**The apparent rate constant of a one-electron, one-proton square scheme**

A redox site bound to an electrode exchanges one electron and one proton. Its four forms make up a square:

O + e⁻ ⇌ R⁻ (standard potential E₁, standard rate constant k₁)
OH⁺ + e⁻ ⇌ RH (standard potential E₂, standard rate constant k₂)
OH⁺ ⇌ O + H⁺ (acid exponent pKo)
RH ⇌ R⁻ + H⁺ (acid exponent pKr)

The following premises hold throughout.

- Each electron transfer obeys the Butler–Volmer law with the same constant coefficient α, where 0 < α < 1.
- Both proton transfers stay at equilibrium with a buffered solution.
- Electron and proton move in separate steps.
- The sites do not interact, and pKo < pKr.

Potentials E are reduction potentials against a reference that does not depend on pH, and f = F/(RT). Coverages are written Γ, so all rate constants have the unit s⁻¹. Γox = Γ(O) + Γ(OH⁺) and Γred = Γ(R⁻) + Γ(RH) are the total oxidised and reduced coverages.

**Problem 1. Populations and apparent potential**

Find the deprotonated fractions xO = Γ(O)/Γox and xR = Γ(R⁻)/Γred. Then find the potential Eapp at which the two totals are equal at equilibrium, and the relation between E₁ and E₂.

**Solution.** Acid–base equilibrium gives Γ(OH⁺)/Γ(O) = 10^(pKo − pH) and Γ(RH)/Γ(R⁻) = 10^(pKr − pH). Hence

xO = 1/(1 + 10^(pKo − pH)), xR = 1/(1 + 10^(pKr − pH)).

The Nernst equation of the deprotonated couple is E = E₁ + (1/f) ln[Γ(O)/Γ(R⁻)]. Inserting Γ(O) = xO Γox and Γ(R⁻) = xR Γred and setting Γox = Γred gives

Eapp = E₁ + (1/f) ln(xO/xR).

The protonated couple, treated in the same way, gives

Eapp = E₂ + (1/f) ln[(1 − xO)/(1 − xR)].

Both expressions describe one equilibrium. Subtracting them, with xO/(1 − xO) = 10^(pH − pKo) and xR/(1 − xR) = 10^(pH − pKr), yields

E₂ − E₁ = (ln 10/f)(pKr − pKo).

The four constants E₁, E₂, pKo and pKr are therefore not independent.

**Problem 2. Two paths, one rate law**

Show that the total current follows a single Butler–Volmer law centred on Eapp, and find its rate constant.

**Solution.** Let v be the net rate of reduction per area, v = kred Γox − kox Γred. Adding the two paths gives

kred = k₁ xO exp[−αf(E − E₁)] + k₂ (1 − xO) exp[−αf(E − E₂)],
kox = k₁ xR exp[(1 − α)f(E − E₁)] + k₂ (1 − xR) exp[(1 − α)f(E − E₂)].

Put η = E − Eapp. Problem 1 gives

exp[f(E − E₁)] = (xO/xR) exp(fη),
exp[f(E − E₂)] = [(1 − xO)/(1 − xR)] exp(fη).

In kred the first path acquires the factor xO (xO/xR)^(−α) = xO^(1−α) xR^α. In kox it acquires xR (xO/xR)^(1−α), which is the same product. The second path behaves likewise, with 1 − xO and 1 − xR in place of xO and xR. Thus

v = kapp [Γox exp(−αfη) − Γred exp((1 − α)fη)],

**kapp = k₁ xO^(1−α) xR^α + k₂ (1 − xO)^(1−α) (1 − xR)^α.**

This is Laviron's apparent rate constant for the stepwise square scheme. At high pH both fractions tend to 1 and kapp tends to k₁. At low pH both tend to 0 and kapp tends to k₂.

**Problem 3. Slope of the logarithmic plot**

Find S = d log₁₀ kapp/dpH and the slopes of the two arms between pKo and pKr.

**Solution.** Let u = 10^pH, a = 10^pKo and b = 10^pKr. Then xO = u/(u + a), xR = u/(u + b), and

kapp = [k₁ u + k₂ a^(1−α) b^α] / [(u + a)^(1−α) (u + b)^α].

Since S = d ln kapp/d ln u, differentiation gives

S = w − (1 − α) xO − α xR,

where w is the share of kapp contributed by the deprotonated path:

w/(1 − w) = (k₁/k₂) 10^(pH − (1 − α)pKo − α pKr).

For pKo ≪ pH ≪ pKr, xO approaches 1 and xR approaches 0, so that S ≈ w − (1 − α). Where the protonated path dominates, w approaches 0 and the slope approaches −(1 − α). Where the deprotonated path dominates, w approaches 1 and the slope approaches +α. The paths contribute equally at

pH* = (1 − α)pKo + α pKr + log₁₀(k₂/k₁).

Both arms develop if pH* lies well inside the interval from pKo to pKr. For α = 1/2 the plot is then a V with a rounded tip and arms of slope −1/2 and +1/2.

**Problem 4. The bottom of the V**

For α = 1/2, find the position and the value of the minimum.

**Solution.** Use the scaled variable z = u/√(ab) and the constant

m = (a + b)/(2√(ab)) = cosh[(ln 10/2)(pKr − pKo)],

which exceeds 1. The result of Problem 3 becomes

kapp = (k₁ z + k₂)/√(z² + 2mz + 1),

with the derivative

dkapp/dz = [(m k₁ − k₂) z − (m k₂ − k₁)]/(z² + 2mz + 1)^(3/2).

If k₁/m < k₂ < m k₁, both brackets in the numerator are positive. The derivative then changes from negative to positive at one positive z, which is the minimum:

pHmin = (pKo + pKr)/2 + log₁₀[(m k₂ − k₁)/(m k₁ − k₂)].

Substituting this z into kapp gives

kmin = √[(2m k₁k₂ − k₁² − k₂²)/(m² − 1)].

For widely separated acid exponents, m ≈ (1/2) 10^((pKr − pKo)/2) is large, and the leading terms are

pHmin ≈ (pKo + pKr)/2 + log₁₀(k₂/k₁),
kmin ≈ 2√(k₁k₂) 10^(−(pKr − pKo)/4).

The first expression is pH* for α = 1/2: at the bottom of a wide V the two paths carry equal shares.

**Problem 5. Hydroquinone monolayer on gold, first electron step**

Hydroquinone, H₂Q, is tethered to a gold electrode at 298.15 K. Treat the loss of its first electron as a model square with RH = H₂Q, R⁻ = HQ⁻, OH⁺ = H₂Q•⁺ and O = HQ•. The second electron transfer is left out of the model. The assumed parameters are pKo = 0, pKr = 10, k₁ = 1000 s⁻¹, k₂ = 300 s⁻¹ and α = 1/2. Find kapp at four pH values, locate its minimum, and find the relaxation time after the potential is stepped to Eapp.

**Solution.** The formulas of Problems 1 to 3 give:

- pH 2: kapp = 30.0 s⁻¹, S = -0.492, Eapp − E₁ = 473 mV
- pH 4: kapp = 4.00 s⁻¹, S = -0.250, Eapp − E₁ = 355 mV
- pH 6: kapp = 10.3 s⁻¹, S = 0.471, Eapp − E₁ = 237 mV
- pH 8: kapp = 99.5 s⁻¹, S = 0.495, Eapp − E₁ = 119 mV

The slope changes sign between pH 4 and pH 6. The condition k₁/m < k₂ < m k₁ is met, and Problem 4 places the minimum at

pHmin = 4.48, kmin = 3.46 s⁻¹.

The wide-separation formulas give 4.48 and 3.46 s⁻¹.

For the relaxation, set η = 0 in the rate law of Problem 2. Then dΓred/dt = kapp(Γox − Γred). The sum Γox + Γred is constant, so the difference D = Γox − Γred obeys dD/dt = −2kapp D. It decays exponentially with the time constant

τ = 1/(2kapp).

At pHmin this is τ = 144 ms.

In this model kmin is smaller than k₂ by a factor of 86.6, although k₁ and k₂ do not depend on pH. The slowing comes from the populations. Near pHmin most oxidised sites are HQ• and most reduced sites are H₂Q, which lie at opposite corners of the square. Each electron-transfer path therefore needs a minority form at one of its ends: HQ⁻ for the deprotonated path and H₂Q•⁺ for the protonated path.

pH is varied between pKo = 0 and pKr = 10 in the plot of kapp and its two path contributions, with k₁ = 1000 s⁻¹, k₂ = 300 s⁻¹ and α = 1/2 held fixed. The protonated path falls with pH and the deprotonated path rises. Their sum kapp is a V with a rounded tip, and its minimum at pHmin = 4.48 lies where the two contributions cross.

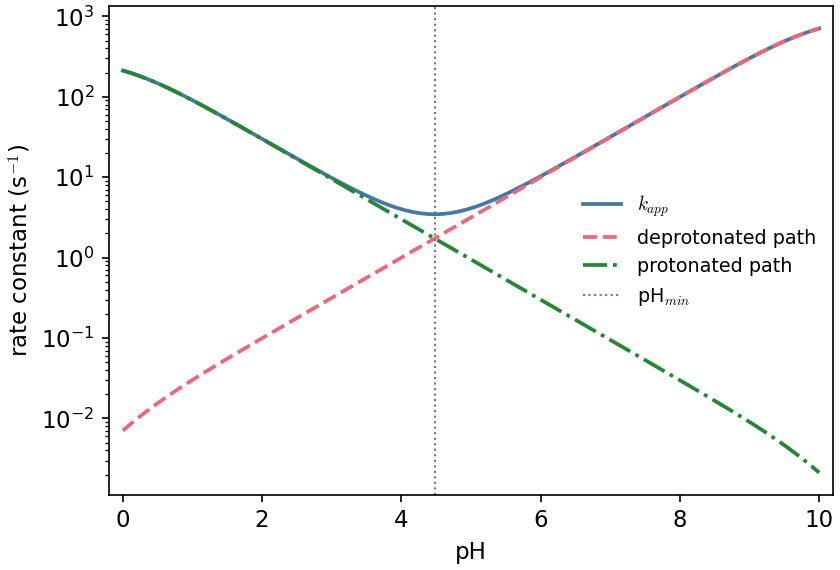

